# Angle-dependent specularity of a rough metal surface

An electron wave that strikes a rough metal surface returns partly as a mirror beam and partly as waves in other directions. The specular fraction $p(\theta)$ is the share of the incident normal flux carried by the mirror beam. For Gaussian surface heights with rms value $h$ and electrons of Fermi wavelength $\lambda_F$, the result derived here is

$$
p(\theta)=\exp\!\left[-\left(\frac{4\pi h\cos\theta}{\lambda_F}\right)^2\right],\qquad 0\le\theta<\frac{\pi}{2}.
$$

The angle $\theta$ is measured from the surface normal. An electron moving straight at the surface has $\theta=0$, and one moving almost along the film has $\theta$ near $\pi/2$.

## 1. Premises and conventions

Let $\mathbf x=(x,y)$ be the position along the mean surface and let $z$ point out of the metal. The metal fills $z<\zeta(\mathbf x)$, where $\zeta$ is the local height. The derivation uses four premises.

1. **Electrons.** The Fermi surface is a sphere of radius $k=2\pi/\lambda_F$. Scattering at the static surface is elastic, so the wavenumber inside the metal stays $k$. The electron mass is $m$ on both sides of the surface.
2. **Barrier.** The potential rises in a step at the surface. The outside level lies above the Fermi energy by the work function $W>0$.
3. **Heights.** The heights are jointly Gaussian and statistically uniform, with
$$
\langle\zeta\rangle=0,\qquad \langle\zeta^2\rangle=h^2,\qquad
\langle\zeta(\mathbf x)\zeta(\mathbf x+\mathbf s)\rangle=h^2C(s),\qquad C(s)=e^{-s^2/\xi^2}.
$$
Angle brackets denote an average over the ensemble of surfaces, and $\xi$ is the lateral correlation length.
4. **Lateral scales.** The surface area $A$ is taken to infinity first, so that it contains arbitrarily many correlation areas. Then $\xi$ is taken to infinity at fixed $h$, $k$ and $\theta<\pi/2$, so that each piece of surface reflects like a plane.

The fourth premise states in what sense lateral correlations drop out of the specular fraction. Sections 3 and 5 give the quantities that vanish in these two limits.

The incident wave of unit amplitude is

$$
\psi_{\rm in}=e^{i\mathbf k_\parallel\cdot\mathbf x+ik_zz},\qquad
k_\parallel=k\sin\theta,\qquad k_z=k\cos\theta.
$$

## 2. Reflection from one height

### A flat surface at $z=0$

For a flat surface the parallel wavevector is conserved. The wave inside the metal and the wave outside it have the forms

$$
e^{i\mathbf k_\parallel\cdot\mathbf x}\left(e^{ik_zz}+r_0e^{-ik_zz}\right),
\qquad
t_0\,e^{i\mathbf k_\parallel\cdot\mathbf x}e^{-\kappa z}.
$$

The total energy outside is $W$ below the barrier level. Therefore

$$
\frac{\hbar^2}{2m}\left(k_\parallel^2-\kappa^2\right)=-W,
\qquad
\kappa=\sqrt{k_\parallel^2+\frac{2mW}{\hbar^2}}.
$$

Since $W>0$, $\kappa$ is real and positive, and the outside wave decays. Continuity of the wave and of its normal derivative gives

$$
1+r_0=t_0,\qquad ik_z(1-r_0)=-\kappa t_0.
$$

Eliminating $t_0$ yields

$$
r_0=\frac{k_z-i\kappa}{k_z+i\kappa}.
$$

The numerator is the complex conjugate of the denominator, so $|r_0|=1$. Reflection is total, and the barrier contributes a phase that depends on $\theta$ but not on the surface height.

### A flat surface at $z=\zeta$

Now move the surface to a constant height $\zeta$ and write $z'=z-\zeta$. The incident wave contains

$$
e^{ik_zz}=e^{ik_z\zeta}e^{ik_zz'}.
$$

In the shifted coordinate the reflection coefficient is still $r_0$. The reflected factor is therefore

$$
r_0e^{ik_z\zeta}e^{-ik_zz'}
=r_0e^{2ik_z\zeta}e^{-ik_zz}.
$$

One factor $e^{ik_z\zeta}$ comes from the way to the surface and one from the way back. The height adds the phase

$$
\phi=2k_z\zeta=Q\zeta,\qquad
Q=2k\cos\theta=\frac{4\pi\cos\theta}{\lambda_F}.
$$

The cosine appears because a vertical displacement changes the phase through the normal component of the wavevector.

### A slowly varying surface

For a surface whose height varies with $\mathbf x$, the local-plane form of the reflected wave is

$$
\psi_r=r_0\,e^{i\mathbf k_\parallel\cdot\mathbf x-ik_zz+i\phi(\mathbf x)},
\qquad \phi(\mathbf x)=Q\zeta(\mathbf x).
$$

To see how well it satisfies the wave equation, differentiate it directly:

$$
\frac{(\nabla^2+k^2)\psi_r}{\psi_r}
=-2\mathbf k_\parallel\cdot\nabla\phi-|\nabla\phi|^2+i\nabla^2\phi.
$$

At fixed $h$, first derivatives of $\phi$ scale as $1/\xi$ and second derivatives as $1/\xi^2$. The right-hand side vanishes as $\xi\to\infty$. The surface slope also vanishes, so the normal derivative in the matching conditions becomes the $z$ derivative. The local-plane form is thus the leading form of the reflected wave near the surface under premise 4.

## 3. Extracting the mirror beam

### The coefficient of one direction

The mirror beam has parallel wavevector $\mathbf k_\parallel$ and normal wavevector $-k_z$. Its amplitude is found by removing the factor $e^{i\mathbf k_\parallel\cdot\mathbf x}$ from the reflected wave and averaging over the area. Referred to $z=0$, it is

$$
a_A=\frac{r_0}{A}\int_A e^{i\phi(\mathbf x)}\,d^2x.
$$

This average retains the component with unchanged parallel wavevector. A component with parallel wavevector $\mathbf k_\parallel+\mathbf q$ and $\mathbf q\ne0$ contributes the area average of $e^{i\mathbf q\cdot\mathbf x}$, which tends to zero as the area grows in both directions.

A plane wave of amplitude $a$ and normal wavenumber $k_z$ carries a normal probability flux of magnitude $\hbar k_z|a|^2/m$. The incident wave and the mirror beam have the same $k_z$. The flux ratio is therefore

$$
p=\lim_{A\to\infty}|a_A|^2.
$$

### Why an ensemble average may be used

The ensemble average of the amplitude is

$$
\langle a_A\rangle=r_0\langle e^{iQ\zeta}\rangle,
$$

because the height statistics are the same at every position. It remains to show that one large surface has this same amplitude. Define $g=Q^2h^2$ and use the Gaussian average

$$
\langle e^{iQ\zeta}\rangle=e^{-g/2},
$$

which is derived in Section 4. The difference $\zeta(\mathbf x)-\zeta(\mathbf x')$ is also Gaussian. Its variance is

$$
h^2+h^2-2h^2C=2h^2(1-C).
$$

Applying the same Gaussian average to this difference gives

$$
\left\langle e^{iQ[\zeta(\mathbf x)-\zeta(\mathbf x')]}\right\rangle=e^{-g(1-C)}.
$$

The mean squared deviation of the amplitude from its average is then

$$
\left\langle|a_A-\langle a_A\rangle|^2\right\rangle
=\frac{e^{-g}}{A^2}\int_A\!\int_A\left(e^{gC(|\mathbf x-\mathbf x'|)}-1\right)d^2x\,d^2x'.
$$

Since $0\le C\le1$ and the exponential is convex,

$$
e^{gC}-1\le C\left(e^g-1\right).
$$

The integrand is nonnegative, so extending one of the two area integrals to the whole plane cannot reduce the result. With

$$
\int C(s)\,d^2s=\int_0^\infty 2\pi s\,e^{-s^2/\xi^2}ds=\pi\xi^2,
$$

the deviation obeys

$$
\left\langle|a_A-\langle a_A\rangle|^2\right\rangle
\le\left(1-e^{-g}\right)\frac{\pi\xi^2}{A}.
$$

The right-hand side vanishes as $A\to\infty$ at fixed $\xi$. The area average therefore converges in mean square to the ensemble average, and

$$
p=\left|\langle e^{iQ\zeta}\rangle\right|^2.
$$

The factor $r_0$ has disappeared because its modulus is one. The correlation length has disappeared because the remaining average involves the height at a single point.

## 4. The Gaussian average

The probability density of the height is

$$
w(\zeta)=\frac{1}{\sqrt{2\pi}\,h}\exp\!\left(-\frac{\zeta^2}{2h^2}\right).
$$

Define the average phase factor as a function of $Q$:

$$
G(Q)=\int_{-\infty}^{\infty}w(\zeta)e^{iQ\zeta}\,d\zeta.
$$

Differentiation under the integral gives

$$
\frac{dG}{dQ}=i\int_{-\infty}^{\infty}\zeta\,w(\zeta)e^{iQ\zeta}\,d\zeta.
$$

The Gaussian density obeys $\zeta w=-h^2\,dw/d\zeta$. Substitute this and integrate by parts. The boundary terms vanish because $w$ tends to zero at large $|\zeta|$:

$$
\frac{dG}{dQ}
=-ih^2\int_{-\infty}^{\infty}\frac{dw}{d\zeta}e^{iQ\zeta}\,d\zeta
=ih^2(iQ)G=-h^2QG.
$$

Normalization of the density sets $G(0)=1$. The solution is

$$
G(Q)=e^{-Q^2h^2/2}.
$$

This is the amplitude of the mirror beam relative to that of a flat surface. Flux is proportional to the squared amplitude, so

$$
p=|G(Q)|^2=e^{-Q^2h^2}.
$$

Squaring removes the factor $1/2$ from the exponent. Inserting $Q=4\pi\cos\theta/\lambda_F$ gives

$$
\boxed{\;p(\theta)=\exp\!\left[-\left(\frac{4\pi h\cos\theta}{\lambda_F}\right)^2\right]\;}
$$

which is the stated law.

## 5. What happens to the remaining flux

Write the phase factor as its mean plus a fluctuating part:

$$
e^{i\phi}=G+\eta,\qquad \langle\eta\rangle=0.
$$

Because $|e^{i\phi}|=1$, the mean squared fluctuation is

$$
\langle|\eta|^2\rangle=1-|G|^2=1-p.
$$

This part leaves with parallel wavevectors $\mathbf k_\parallel+\mathbf q$. The spread of $\mathbf q$ in the full reflected wave follows from the gradient of the phase factor:

$$
\langle|\mathbf q|^2\rangle=\langle|\nabla e^{i\phi}|^2\rangle
=Q^2\langle|\nabla\zeta|^2\rangle.
$$

Here the average over $\mathbf q$ is weighted with the squared wave amplitude. For the chosen correlation function, the mean squared slope is

$$
\langle|\nabla\zeta|^2\rangle=-h^2\nabla^2C\big|_{s=0}=\frac{4h^2}{\xi^2}.
$$

By symmetry, each of the two components has half of this value. The rms component of $\mathbf q$ along the direction of $\mathbf k_\parallel$ is therefore

$$
q_{\rm rms}=Q\,\frac{\sqrt2\,h}{\xi}
=2\sqrt2\,k\cos\theta\,\frac{h}{\xi}.
$$

Energy conservation ties the normal wavenumber of each outgoing wave to its parallel wavevector. To first order in the component $q$ along $\mathbf k_\parallel$,

$$
\delta k_z=-q\tan\theta.
$$

The relative rms change of the normal wavenumber, in this order, is

$$
\frac{(\delta k_z)_{\rm rms}}{k_z}=2\sqrt2\,\tan\theta\,\frac{h}{\xi}.
$$

It vanishes as $\xi\to\infty$ at each fixed $\theta<\pi/2$. Amplitude weights then become flux weights, and the fluctuating part carries the flux fraction $1-p$. The mirror beam and the remainder together carry the whole incident flux, as total reflection requires.

The mean of $\mathbf q$ is also informative:

$$
\langle\mathbf q\rangle=\langle\nabla\phi\rangle=Q\langle\nabla\zeta\rangle=0.
$$

In the stated limit, the reflected electrons keep their mean parallel momentum. Hence $1-p$ is the flux fraction outside the mirror beam, and it is not by itself the fraction of drift momentum lost. A film-resistivity model that assigns zero drift to the fraction $1-p$ adds a separate premise about the outgoing directions.

## 6. Reading and using the law

### Roughness and angle

It is convenient to collect the surface parameters in one number:

$$
\beta=\left(\frac{4\pi h}{\lambda_F}\right)^2,\qquad
p(\theta)=e^{-\beta\cos^2\theta}.
$$

For $h>0$, the specular fraction is smallest at normal incidence, where $p(0)=e^{-\beta}$. It rises with $\theta$ because the normal wavenumber falls. Its limit as $\theta\to\pi/2$ is one.

If the angle is instead measured from the surface plane, $\alpha=\pi/2-\theta$, then $\cos\theta=\sin\alpha$. The law becomes $p=e^{-\beta\sin^2\alpha}$.

A target value $p_t$ with $0<p_t<1$ at a given angle can be converted into an rms height. Taking the logarithm of the law gives

$$
h=\frac{\lambda_F}{4\pi\cos\theta}\sqrt{\ln\frac1{p_t}}.
$$

At fixed target and angle, this height is proportional to the Fermi wavelength.

### Where the Gaussian premise enters

For any height distribution with zero mean and finite variance $h^2$, expansion of the phase average gives

$$
\langle e^{iQ\zeta}\rangle=1-\frac{Q^2h^2}{2}+o(Q^2),
\qquad p=1-Q^2h^2+o(Q^2).
$$

The first correction thus depends on the height distribution through its variance. The full exponential uses the Gaussian shape. For example, a surface with two equally probable heights $+h$ and $-h$ has the same rms height, but its phase average is $\cos(Qh)$. Its specular fraction is $\cos^2(Qh)$, which agrees with the Gaussian law through order $Q^2$ and then departs from it.

### One number for all arriving electrons

An angle-dependent specularity can be averaged over the electrons that reach the surface. For an isotropic Fermi sphere, the number of states in a ring of directions is proportional to $\sin\theta\,d\theta$. The rate at which they strike the surface adds a factor $\cos\theta$. The flux-weighted average is

$$
\bar p=
\frac{\int_0^{\pi/2}p(\theta)\cos\theta\sin\theta\,d\theta}
{\int_0^{\pi/2}\cos\theta\sin\theta\,d\theta}.
$$

The denominator equals $1/2$. With $u=\cos\theta$, the average becomes

$$
\bar p=2\int_0^1u\,e^{-\beta u^2}\,du
=\frac{1-e^{-\beta}}{\beta}.
$$

This is the specular share of the total flux arriving at the surface.

## 7. Numerical illustration: a silver surface

Consider a silver surface of mean orientation (100), with $\lambda_F=$ 0.52 nm and $h=$ 0.05 nm. The electrons are described by the spherical Fermi surface of premise 1.

**Step 1: check the barrier.** The compiled work function of Ag (100) is 4.36 eV (Patra 2017). It is positive, so the step model gives total reflection. At normal incidence the outside amplitude decays over

$$
\frac1\kappa=\frac{\hbar}{\sqrt{2mW}},
$$

which is 0.0935 nm with the free-electron mass. This length affects the phase of $r_0$ and leaves $p$ unchanged.

**Step 2: calculate the roughness parameter.** The Fermi wavenumber is $k=$ 12.1 nm⁻¹. The rms phase at normal incidence is $2kh=$ 1.21 rad, and its square is $\beta=$ 1.46.

**Step 3: evaluate the angles.** Inserting $\beta$ in $p=e^{-\beta\cos^2\theta}$ gives:

| Angle from the normal | Specular fraction | Remaining fraction |
|---:|---:|---:|
| 0° | 0.232 | 0.768 |
| 30° | 0.335 | 0.665 |
| 45° | 0.482 | 0.518 |
| 60° | 0.694 | 0.306 |

The mirror beam carries half of the flux when $\cos\theta=\sqrt{\ln2/\beta}$, or $\theta=$ 46.4°. At normal incidence, a specular fraction of one half would require an rms height of 0.0345 nm, which is smaller than the height in this example.

The specular fraction $p(\theta)$ is plotted against the angle from the normal for the rms height of this example, half that height and twice that height, with $\lambda_F$ held at 0.52 nm. All three curves rise toward one at grazing incidence, and a rougher surface reaches one half only at a larger angle. The smoothest surface stays above one half at every angle.

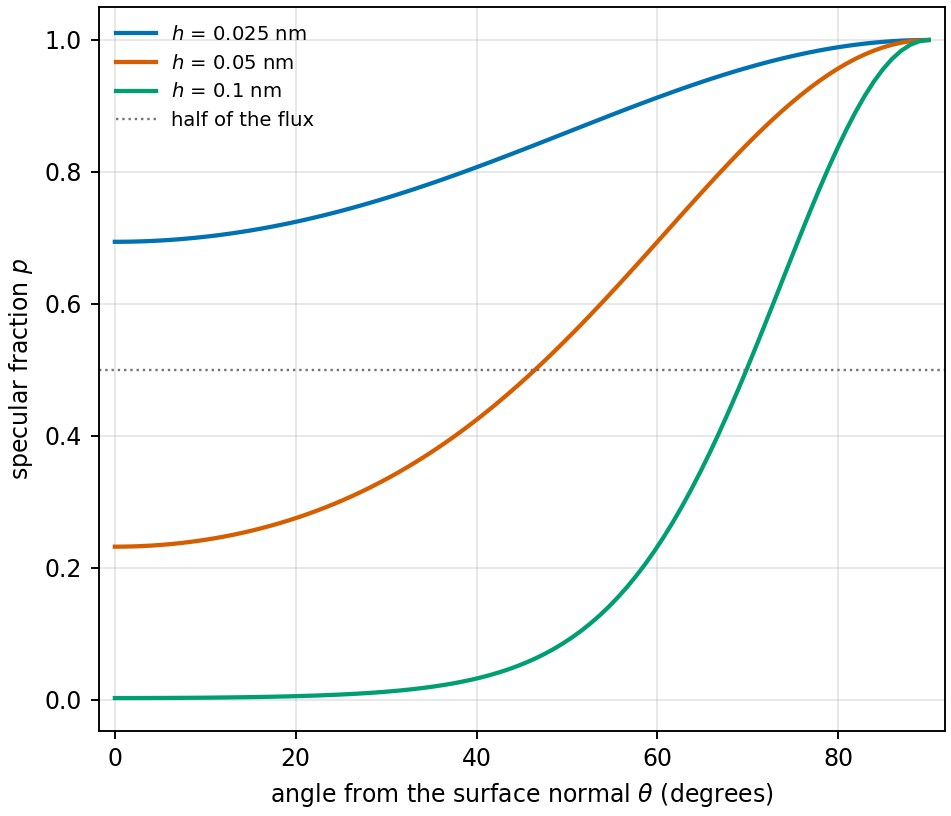

**Step 4: average over arriving electrons.** The flux-weighted specular fraction is

$$
\bar p=\frac{1-e^{-\beta}}{\beta},
$$

with the value 0.526. It exceeds the normal-incidence value because the average includes oblique electrons.

**Step 5: check the lateral scales.** Take an assumed correlation length $\xi=$ 5 nm and an assumed square patch of side 100 nm. The patch contains $A/(\pi\xi^2)=$ 127 correlation areas. By the bound in Section 3, the rms deviation of the normal-incidence mirror amplitude from its ensemble average is at most 0.0777. At 60°, the first-order relative spread of the outgoing normal wavenumber from Section 5 is 0.0490, which is below one tenth. These two values belong to the assumed lateral geometry, while the specular fractions in the table are those of the limiting law.